Winding number and anomalous edge states: response to changes of the drive

Statement

Take non-interacting particles on a two-dimensional lattice with finite-range hopping of period T, Bloch waves e^(ik·r) and evolution iħ∂_tU = HU. The eigenvalues of U(T) are e^(−iE), so E is the quasienergy times T/ħ. For ε in a bulk gap write U(T) = exp(−ih_ε), with the eigenvalues of h_ε between ε − 2π and ε. The periodised evolution V is the loop that follows U from 1 to U(T) and returns along exp[−i(1 − u)h_ε], 0 ≤ u ≤ 1. Let t parametrise the whole loop, let ∂_x, ∂_y act on k_x, k_y, and put L_μ = V⁻¹∂_μV. Integration over loop and Brillouin zone defines

W(ε) = (1/8π²) ∫ dt d²k tr(L_t[L_x, L_y]). (1)

This integer is constant while the gap stays open. It equals the net number of edge modes at ε that run counterclockwise, that is, towards +x on the lower edge. If P projects on the bands between ε and a higher gap ε′ ≤ ε + 2π, their Chern number, with the sign convention written here, is

C = (1/2πi) ∫ d²k tr(P[∂_xP, ∂_yP]) = W(ε′) − W(ε). (2)

The model is a square lattice with bond length a and sublattices A and B, driven in five steps of duration T/5. In steps n = 1 to 4 each A site couples, with amplitude −J, to the B site displaced by b_n = (a, 0), (0, a), (−a, 0), (0, −a). In step 5 hopping is off and A, B have energies +δ, −δ. With θ = JT/(5ħ), φ = δT/(5ħ) and Pauli matrices in the basis (A, B),

U(T) = exp(−iφσ_z) R₄R₃R₂R₁,
R_n = cos θ + iX_n sin θ, X_n = σ_x cos(k·b_n) − σ_y sin(k·b_n).

At perfect transfer, θ = π/2, and with φ = 0, the bulk has U(T) = 1 and C = 0, yet W = 1.

Question

Starting from this point, how do W and the edge modes respond when

(a) the four hops are taken in reverse order;
(b) φ is raised to 0.3;
(c) J is multiplied by 0.8 or by 0.4;
(d) the five steps are run twice within T, with J doubled?

Prediction by reasoning

Each hop carries a particle across one bond, so bulk particles circle a plaquette clockwise. At an edge two hops are missing and the particle skips counterclockwise.

(a) Both motions reverse, so W should fall by 2.

(b) The potential splits the flat level but moves no particle. Both gaps should have W = 1.

(c) At k = 0 the four rotations share an axis and add to 4θ, which falls from 2π to π when J is halved. W should stay 1 down to that point and then take its value at J = 0, zero.

(d) Two circuits per period should double W.

Proof

Chern relation. Since h_ε′ − h_ε = 2πP, the two loops differ by the factor exp(2πiuP). Winding numbers add under products, and this factor has the integrand −4πi(1 − cos 2πu) tr(P[∂_xP, ∂_yP]). Integration over u gives (2). The case P = 1 shows that W has period 2π, so take 0 < ε < 2π.

Edge count. Restrict the generator of the loop to a wide strip along x, with trace Tr, and let Q project on its lower half. The return path contracts the bulk bands to E = 0 without closing the gap at ε, so it preserves the net number N of lower-edge modes. At the end of the loop V = 1 in the bulk, and N is the winding of the edge phases, (i/2π) ∫ dk_x Tr(QL_x). From ∂_tL_x = ∂_xL_t − [L_t, L_x],

N = −(i/2π) ∫ dt dk_x Tr(L_t[L_x, Q]).

The commutator retains the bulk matrix elements that cross the midline, and one spanning m rows occurs m times. The trace therefore becomes ∫ (dk_y/2π) tr(L_t i∂_yL_x). Now

2 tr(L_t∂_yL_x) = tr(L_t[L_x, L_y]) + ∂_y tr(L_tL_x) + ∂_x tr(L_tL_y) − ∂_t tr(L_xL_y).

The total derivatives integrate to zero, so N = W.

Perfect transfer. During step n, V = R_n(s)M_n, where the angle s runs from 0 to π/2 and M_n is the product of the completed steps. Let D_n be the displacement so far of the particle that begins step n on A, so D₁ = 0 and D_(n+1) = −D_n − b_n. With ∇ the gradient in k,

(∇M_n)M_n⁻¹ = −iD_nσ_z, R_n⁻¹∇R_n = (i/2)b_nσ_z(R_n² − 1).

Using s for t, the integrand of (1) is 2 sin 2s (b_n × D_n), where b × D = b_xD_y − b_yD_x. Because D₅ = 0 and i⁴ = 1, the four hops multiply to 1. Step 5 and the return are then independent of k and contribute nothing. The zone has area 2π²/a², so

W = (1/2a²) Σ b_n × D_n = (0 + 1 + 1 + 0)/2 = 1. (3)

In a sample y ≥ 0, a particle starting on an A site of the lowest row hops in steps 1 and 3 and has no partner in steps 2 and 4. It advances by 2a with amplitude i²e^(−iφ), giving

E = π + φ + 2k_xa. (4)

This branch has velocity 2a/T and covers 2π once across the edge zone of width π/a.

Calculation of the changes

(a) The cross products in (3) become 0, −a², −a², 0, so W = -1. The edge velocity is −2a/T.

(b) The bands lie at E = ±φ. The gap at 0 opens to a width of 0.600, and the gap at π narrows to 5.68. Each projector is independent of k, so C = 0 and both gaps keep W = 1. The branch (4) rises by 0.3 at unchanged velocity.

(c) Multiplying the four matrices at φ = 0 gives

cos E = 1 − ½ sin²2θ (cos k_xa + cos k_ya)².

The minimum, cos 4θ, lies at k = 0. For 0 ≤ θ ≤ π/2 the gap at π thus has width |8θ − 2π| and closes at θ = π/4. Above this angle the drive connects to perfect transfer and W = 1; below it, to V = 1 and W = 0. Diagonalising U(T) on a strip of 12 rows at k_x = 0 tests both cases.

For the factor 0.8, the gap is 3.77 and W = 1. The lowest cos E is 0.309 in the bulk but -1.000 on the strip: an edge state sits at mid-gap.

For the factor 0.4, the gap is 1.26 and W = 0. The lowest cos E is -0.809 in the bulk and -0.767 on the strip: the edge state has gone.

The lowest cos E of the bulk, plotted against the factor multiplying J at φ = 0, touches −1 only at θ = π/4, where the gap at π closes. Below this angle, where W = 0, the curve for the strip of 12 rows at k_x = 0 follows it closely. Above it, where W = 1, the bulk gap reopens while the strip value settles at −1, the edge state at mid-gap.

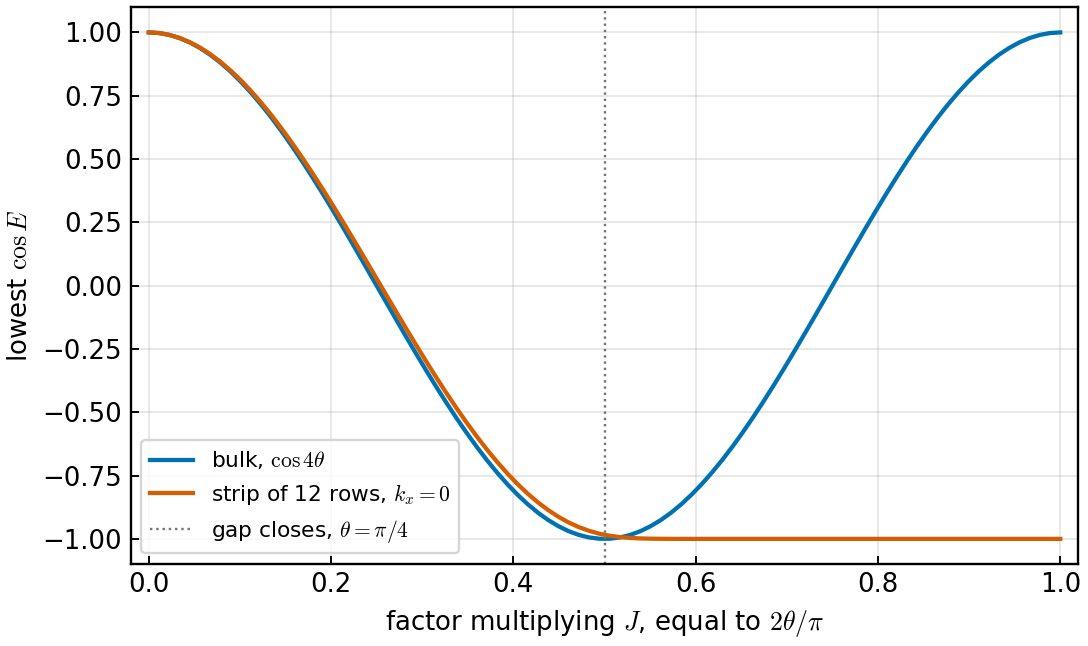

(d) Each step keeps θ = π/2, and D₅ = 0 makes the four terms of (3) repeat. Hence W = 2, and the edge velocity doubles to 4a/T while the bulk still has U(T) = 1.